# Spiral spin-density wave: gap equation and closed solution in one dimension

## 1. Premises and conventions

$N$ spin-½ fermions of mass $m$ fill a periodic box of volume $\Omega$ at density $n=N/\Omega$ and zero temperature. Wave vectors are written without boldface. With $\varepsilon_p=\hbar^2p^2/2m$ and spin indices $\alpha,\beta\in\{\uparrow,\downarrow\}$,

$$
H=\sum_{p\alpha}\varepsilon_p\,c^\dagger_{p\alpha}c_{p\alpha}
+\frac{1}{2\Omega}\sum_{pp'q}\sum_{\alpha\beta}V(q)\,
c^\dagger_{p+q,\alpha}c^\dagger_{p'-q,\beta}c_{p'\beta}c_{p\alpha}. \tag{1}
$$

$V(q)$ is the Fourier transform of a spin-independent pair potential. It is real, even and finite at $q=0$. For electrons in a neutralising background, set $V(0)=0$.

- **P1, mean field.** The state is a Slater determinant that makes $E=\langle H\rangle$ stationary under changes of its orbitals (Hartree–Fock).
- **P2, spiral pairing.** Each orbital mixes $(k-Q/2,\uparrow)$ with $(k+Q/2,\downarrow)$ for one value of $k$. The vector $Q$ is fixed, and $Q/2$ is a wave vector of the box.
- **P3, common phase.** The mixing amplitudes are real.

Define

$$
a_{k\uparrow}=c_{k-Q/2,\uparrow},\qquad a_{k\downarrow}=c_{k+Q/2,\downarrow}.
$$

By P2 the one-particle density matrix splits into $2\times2$ blocks,

$$
\langle a^\dagger_{k'\beta}a_{k\alpha}\rangle=\delta_{kk'}\,\rho_{k,\alpha\beta}. \tag{2}
$$

By P1 each $\rho_k$ has eigenvalues 0 or 1. By P3 it is real and symmetric, so it is a combination of the unit matrix and the Pauli matrices $\sigma_x,\sigma_z$. Unit matrices are not written below.

**The state is a spiral.** Insert $\psi_\alpha(r)=\Omega^{-1/2}\sum_p e^{ip\cdot r}c_{p\alpha}$ and use (2). In $\langle\psi^\dagger_\alpha\psi_\alpha\rangle$ the plane-wave phases cancel, so $n_\uparrow$, $n_\downarrow$ and $s_z=(n_\uparrow-n_\downarrow)/2$ are uniform. In the transverse spin density (in units of $\hbar$) the phases differ by $Q\cdot r$:

$$
s_x+is_y=\langle\psi^\dagger_\uparrow\psi_\downarrow\rangle=s_\perp e^{iQ\cdot r},
\qquad s_\perp=\frac1\Omega\sum_k\rho_{k,\uparrow\downarrow}. \tag{3}
$$

The transverse spin has constant length and turns about the $z$ axis with period $2\pi/|Q|$.

## 2. Energy of the determinant

In block $k$ the kinetic energy is the matrix

$$
t_k=\begin{pmatrix}\varepsilon_{k-Q/2}&0\\0&\varepsilon_{k+Q/2}\end{pmatrix}
=\bar\varepsilon_k-\xi^0_k\sigma_z,
$$

$$
\bar\varepsilon_k=\frac{\hbar^2}{2m}\Big(k^2+\frac{Q^2}{4}\Big),\qquad
\xi^0_k=\frac{\hbar^2\,k\cdot Q}{2m}. \tag{4}
$$

The interaction in (1) keeps the spin of each particle. A spin-dependent shift of the labels therefore leaves the transfer $q$ unchanged, and the interaction has the same form in the $a$'s as in the $c$'s. Wick's theorem holds for a determinant and gives

$$
\langle a^\dagger_{k+q,\alpha}a^\dagger_{k'-q,\beta}a_{k'\beta}a_{k\alpha}\rangle
=\delta_{q0}\,\rho_{k,\alpha\alpha}\rho_{k',\beta\beta}
-\delta_{k',k+q}\,\rho_{k,\alpha\beta}\rho_{k',\beta\alpha}.
$$

Sum over spins and use $\sum_k\operatorname{tr}\rho_k=N$:

$$
E=\sum_k\operatorname{tr}(t_k\rho_k)+\frac{V(0)N^2}{2\Omega}
-\frac{1}{2\Omega}\sum_{kk'}V(k-k')\operatorname{tr}(\rho_k\rho_{k'}). \tag{5}
$$

The second term is the Hartree energy and the third the exchange energy. The off-diagonal elements of $\rho_k$ enter through exchange.

## 3. Stationarity and the two bands

Vary (5). Since $V$ is even, the two factors of the exchange term contribute equally:

$$
\delta E=\sum_k\operatorname{tr}(F_k\,\delta\rho_k),\qquad
F_k=t_k+V(0)\,n-\frac1\Omega\sum_{k'}V(k-k')\,\rho_{k'}. \tag{6}
$$

A small unitary rotation of the orbitals in block $k$ gives $\delta\rho_k=i[\eta_k,\rho_k]$ with $\eta_k$ Hermitian. By cyclicity of the trace,

$$
\delta E=i\sum_k\operatorname{tr}\big(\eta_k[\rho_k,F_k]\big).
$$

This vanishes for all $\eta_k$ when $[\rho_k,F_k]=0$. The orbitals can then be taken as eigenvectors of the Fock matrix $F_k$.

$F_k$ is real and symmetric. Define the mean energy $\bar E_k$, the half splitting $\xi_k$ and the gap function $g_k$ by

$$
F_k=\bar E_k-\xi_k\sigma_z-g_k\sigma_x
=\begin{pmatrix}\bar E_k-\xi_k&-g_k\\-g_k&\bar E_k+\xi_k\end{pmatrix}. \tag{7}
$$

The Pauli matrices anticommute, so $(\xi_k\sigma_z+g_k\sigma_x)^2=\xi_k^2+g_k^2$. The eigenvalues are

$$
\boxed{E_\pm(k)=\bar E_k\pm R_k,\qquad R_k=\sqrt{\xi_k^2+g_k^2}.} \tag{8}
$$

For $R_k>0$ the projectors on the two eigenvectors are

$$
P_\pm=\frac12\Big(1\mp\frac{\xi_k\sigma_z+g_k\sigma_x}{R_k}\Big).
$$

With $\cos\theta_k=\xi_k/R_k$ and $\sin\theta_k=g_k/R_k$, the lower orbital is created by

$$
\cos\frac{\theta_k}{2}\,c^\dagger_{k-Q/2,\uparrow}+\sin\frac{\theta_k}{2}\,c^\dagger_{k+Q/2,\downarrow}.
$$

Let $n_\pm(k)\in\{0,1\}$ be the occupations of the bands. Then $\rho_k=n_-P_-+n_+P_+$, that is,

$$
\rho_k=\frac{n_-+n_+}{2}+\frac{n_--n_+}{2R_k}\,\big(\xi_k\sigma_z+g_k\sigma_x\big). \tag{9}
$$

## 4. The gap equation

Insert (9) into (6) and compare with (7). The coefficient of $\sigma_x$ gives

$$
\boxed{g_k=\frac1\Omega\sum_{k'}V(k-k')\,
\frac{g_{k'}\,[\,n_-(k')-n_+(k')\,]}{2\sqrt{\xi_{k'}^2+g_{k'}^2}}.} \tag{10}
$$

The coefficients of $\sigma_z$ and of the unit matrix give

$$
\xi_k=\xi^0_k+\frac1\Omega\sum_{k'}V(k-k')\,
\frac{\xi_{k'}\,[\,n_-(k')-n_+(k')\,]}{2R_{k'}}, \tag{11}
$$

$$
\bar E_k=\bar\varepsilon_k+V(0)\,n-\frac1{2\Omega}\sum_{k'}V(k-k')\,[\,n_-(k')+n_+(k')\,]. \tag{12}
$$

Equations (10)–(12) are to be solved together, with $\sum_k(n_-+n_+)=N$. Three consequences:

- The $\xi_k$ in the gap equation contains the exchange shifts (11) of the two mixed levels.
- Empty and doubly occupied blocks have $n_-=n_+$ and drop out of (10).
- $g_k=0$ solves (10) and describes unmixed plane waves. A nonzero solution with $s_\perp\neq0$ breaks the symmetry of $H$ under spin rotations about $z$.

## 5. One dimension, contact interaction

Add three premises.

- **P4.** The gas is one-dimensional, with $\Omega=L\to\infty$ at fixed $n$, so $L^{-1}\sum_k\to\int dk/2\pi$. The pair potential is $U\delta(x)$ with $U>0$, so $V(q)=U$.
- **P5.** $Q=2k_F$ and $s_z=0$. Here $k_F=\pi n/2$, $v_F=\hbar k_F/m$ and $E_F=\hbar^2k_F^2/2m$ belong to the unpolarised free gas.
- **P6.** The upper band is empty, and the lower band is filled for $|k|<k_0$.

There is one particle for each occupied $k$, so $n=2k_0/2\pi$ and

$$
k_0=\pi n=2k_F.
$$

**Reduction.** For constant $V$ the sums in (10)–(12) do not depend on $k$. With (3) and (9) they become

$$
g_k=g=Us_\perp,\qquad \xi_k=\xi_k^0+Us_z,\qquad \bar E_k=\bar\varepsilon_k+\frac{Un}{2}. \tag{13}
$$

By P5 and (4), $\xi_k=\hbar v_Fk$. This is odd in $k$, so $s_z=\int_{-k_0}^{k_0}(dk/2\pi)\,\xi_k/2R_k$ vanishes, as P5 requires. Changing the sign of $g$ turns all spins by $\pi$ about $z$; take $g\ge0$.

**Reference state.** For $g\to0$, $\cos\theta_k\to\operatorname{sgn}k$. The range $0<k<2k_F$ then holds up spins of wave vector $k-k_F$, and $-2k_F<k<0$ holds down spins of wave vector $k+k_F$. Both fill the interval $(-k_F,k_F)$: this is the unpolarised Fermi sea. The block $k=0$ joins its Fermi points $(-k_F,\uparrow)$ and $(k_F,\downarrow)$.

**Solution.** For $g>0$ divide (10) by $g$:

$$
1=U\int_{-2k_F}^{2k_F}\frac{dk}{2\pi}\,\frac{1}{2\sqrt{(\hbar v_Fk)^2+g^2}}. \tag{14}
$$

Define the dimensionless coupling and the largest occupied $\xi$,

$$
\lambda=\frac{U}{2\pi\hbar v_F},\qquad W=\hbar v_F\cdot2k_F=4E_F.
$$

The integrand is even. Substituting $\xi=\hbar v_Fk$ gives

$$
1=\lambda\int_0^W\frac{d\xi}{\sqrt{\xi^2+g^2}}=\lambda\,\operatorname{arsinh}\frac{W}{g}. \tag{15}
$$

The right side falls monotonically from $\infty$ to 0 as $g$ runs from 0 to $\infty$. The divergence at $g\to0$ is logarithmic and comes from $k=0$, where the two mixed levels are degenerate. Every $U>0$ therefore has one positive root:

$$
\boxed{g=\frac{4E_F}{\sinh(2\pi\hbar v_F/U)}.} \tag{16}
$$

The parabolic dispersion was kept throughout: $\xi_k$ is linear because it is the difference of two parabolas, and the limit $W$ is set by the particle number.

**Weak coupling.** Writing out the hyperbolic sine,

$$
g=\frac{8E_F\,e^{-1/\lambda}}{1-e^{-2/\lambda}}
\;\simeq\;8E_F\exp\Big(-\frac{2\pi\hbar v_F}{U}\Big)\qquad(\lambda\to0). \tag{17}
$$

The limiting form lies below (16) by the fraction $e^{-2/\lambda}$. Since $g/\lambda^j\to0$ for every power $j$, no power series in $U$ represents $g$.

**Spin amplitude.** From $s_\perp=g/U$ and $Un=8\lambda E_F$, the local polarisation is

$$
\frac{2s_\perp}{n}=\frac{1}{\lambda\sinh(1/\lambda)}. \tag{18}
$$

It lies between 0 and 1 because $\sinh z>z$ for $z>0$.

## 6. The filled orbitals are the lowest ones

Put $y=(k/k_F)^2$ and $\gamma=g/E_F>0$. By (8) and (13),

$$
E_\pm=\frac{Un}{2}+E_F\,\varphi_\pm(y),\qquad
\varphi_\pm(y)=y+1\pm\sqrt{4y+\gamma^2}. \tag{19}
$$

The occupied range is $0\le y<4$.

1. $\varphi_-$ is convex, since $\varphi_-''=4\,(4y+\gamma^2)^{-3/2}>0$.
2. $\varphi_-(4)-\varphi_-(0)=4+\gamma-\sqrt{16+\gamma^2}>0$.
3. By steps 1 and 2, $\varphi_-(y)<\varphi_-(4)$ for $y<4$ and $\varphi_-(y)>\varphi_-(4)$ for $y>4$.
4. $\varphi_+(y)\ge1+\gamma>5-\sqrt{16+\gamma^2}=\varphi_-(4)$.

P6 thus fills precisely the orbitals below the Fermi level

$$
\mu=E_-(2k_F)=\frac{Un}{2}+5E_F-\sqrt{16E_F^2+g^2}. \tag{20}
$$

At $k=0$ the bands are split by $2g$, and $\mu$ lies between them by steps 2 and 4. At $k=\pm2k_F$ the lower band crosses $\mu$. The spiral removes two of the four Fermi points of the free gas and leaves the other two ungapped.

Where does the mixing change the spectrum? The figure shows the bands (19) for $\gamma=1/2$, measured from $Un/2$, together with the unmixed parabolas $\varepsilon_{k\mp k_F}$ of the two spins. The crossing of the parabolas at $k=0$ opens into a splitting $2g$ that contains $\mu$, while near $k=\pm2k_F$ the lower band stays close to the parabolas and passes through $\mu$.

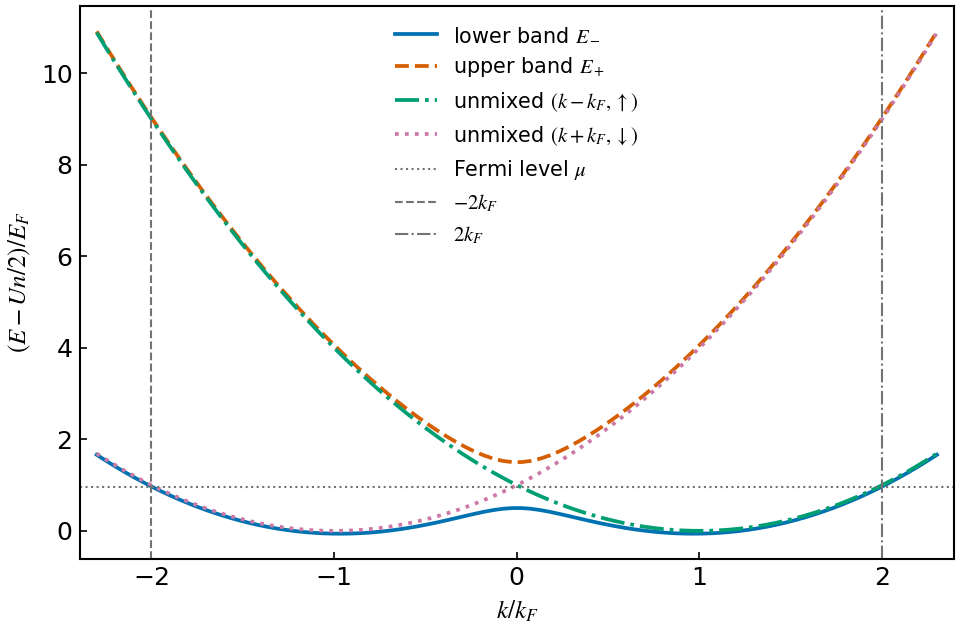

## 7. Energy gain

For constant $V$ the exchange term of (5) contains the square of $L^{-1}\sum_k\rho_k=n/2+s_z\sigma_z+s_\perp\sigma_x$. The trace of this square is $n^2/2+2s_z^2+2s_\perp^2$. With the filling P6 and arbitrary angles $\theta_k$,

$$
\frac EL=\int_{-2k_F}^{2k_F}\frac{dk}{2\pi}\,\big(\bar\varepsilon_k-\xi^0_k\cos\theta_k\big)
+U\Big(\frac{n^2}{4}-s_z^2-s_\perp^2\Big). \tag{21}
$$

For the Fermi sea this gives $E_0/N=E_F/3+Un/4$.

For the spiral, $\xi_k^0\cos\theta_k=R_k-g^2/R_k$. By (14) the integral of $g^2/R_k$ is $2g^2/U$, while $Us_\perp^2=g^2/U$. Hence

$$
\frac{E-E_0}{L}=-\int_{-2k_F}^{2k_F}\frac{dk}{2\pi}\,\big(R_k-|\xi_k|\big)+\frac{g^2}{U}.
$$

The integral is

$$
\frac{1}{\pi\hbar v_F}\int_0^W\!\big(\sqrt{\xi^2+g^2}-\xi\big)\,d\xi
=\frac{W\sqrt{W^2+g^2}-W^2+g^2\operatorname{arsinh}(W/g)}{2\pi\hbar v_F}.
$$

By (15) its last term equals $g^2/U$ and cancels. Use $W/2\pi\hbar v_F=n/2$ and $\sqrt{W^2+g^2}=W\coth(1/\lambda)$:

$$
\frac{E-E_0}{N}=-\frac12\Big(\sqrt{16E_F^2+g^2}-4E_F\Big)=-\frac{4E_F}{e^{2/\lambda}-1}. \tag{22}
$$

This is negative for every $U>0$, so the unpolarised Fermi sea is not the lowest determinant. For $\lambda\to0$ the gain per particle tends to $g^2/16E_F$.

**Role of P5.** Differentiate (21) with respect to $Q$ at fixed $\theta_k$, using (4). The mean of $|k|$ over the occupied range is $k_F$, so at $Q=2k_F$

$$
\frac{\partial}{\partial Q}\frac EL=\frac{\hbar^2}{2m}\int_{-2k_F}^{2k_F}\frac{dk}{2\pi}\,|k|\,\big(1-|\cos\theta_k|\big)>0. \tag{23}
$$

A slightly smaller $Q$ lowers the energy further. Equation (16) is the self-consistent gap at the prescribed $Q=2k_F$, and the energy in (22) is an upper bound on the Hartree–Fock minimum.

**Range of validity.** Equations (8)–(12) hold under P1–P3. Equations (13)–(23) hold under P1–P6, for every $U>0$.

## 8. Illustration: ⁶Li in a tube

Two internal states of ⁶Li, of mass 6.015 amu, play the role of $\uparrow$ and $\downarrow$. The model tube is uniform along $x$ and harmonic across it. Its assumed parameters are:

- total line density $n$ = 0.5 µm⁻¹;
- transverse frequency $\omega_\perp/2\pi$ = 100 kHz;
- scattering length $a$ = 10 nm.

Take the three-dimensional mean-field interaction to be $(4\pi\hbar^2a/m)\,\delta^3(r)$, and restrict every atom to the transverse ground state

$$
|\chi(r_\perp)|^2=\frac{e^{-r_\perp^2/a_\perp^2}}{\pi a_\perp^2},\qquad a_\perp=\sqrt{\frac{\hbar}{m\omega_\perp}}.
$$

Integrating out the transverse coordinates gives the coupling of P4:

$$
U=\frac{4\pi\hbar^2a}{m}\int|\chi|^4\,d^2r_\perp
=\frac{4\pi\hbar^2a}{m}\,\frac{1}{2\pi a_\perp^2}=2\hbar\omega_\perp a.
$$

The mean-field results for this model follow, with energies divided by $h=2\pi\hbar$.

| Quantity | Source | Value |
|---|---|---|
| $a_\perp$ | definition | 130 nm |
| $v_F$ | P5 | 8.29 mm/s |
| $E_F/h$ | P5 | 518 Hz |
| $\lambda$ | $\omega_\perp a/\pi v_F$ | 0.241 |
| spiral period | $2\pi/Q=2/n$ | 4 µm |
| $g/E_F$ | (16) | 0.127 |
| $g/h$ | (16) | 65.6 Hz |
| $2s_\perp/n$ | (18) | 0.131 |
| $\mu/\hbar\omega_\perp$ | (20) | 0.0102 |
| $(E-E_0)/Nh$ | (22) | −0.519 Hz |

The Fermi level lies below the transverse excitation energy $\hbar\omega_\perp$, consistent with the restriction to $\chi$. The weak-coupling form (17) falls short of (16) by the fraction 2.50 × 10⁻⁴. For this model, the mean-field solution at $Q=2k_F$ has a spin spiral of period 4 µm and local polarisation 13.1 %, with a band splitting at $k=0$ of $2g/h$ = 131 Hz.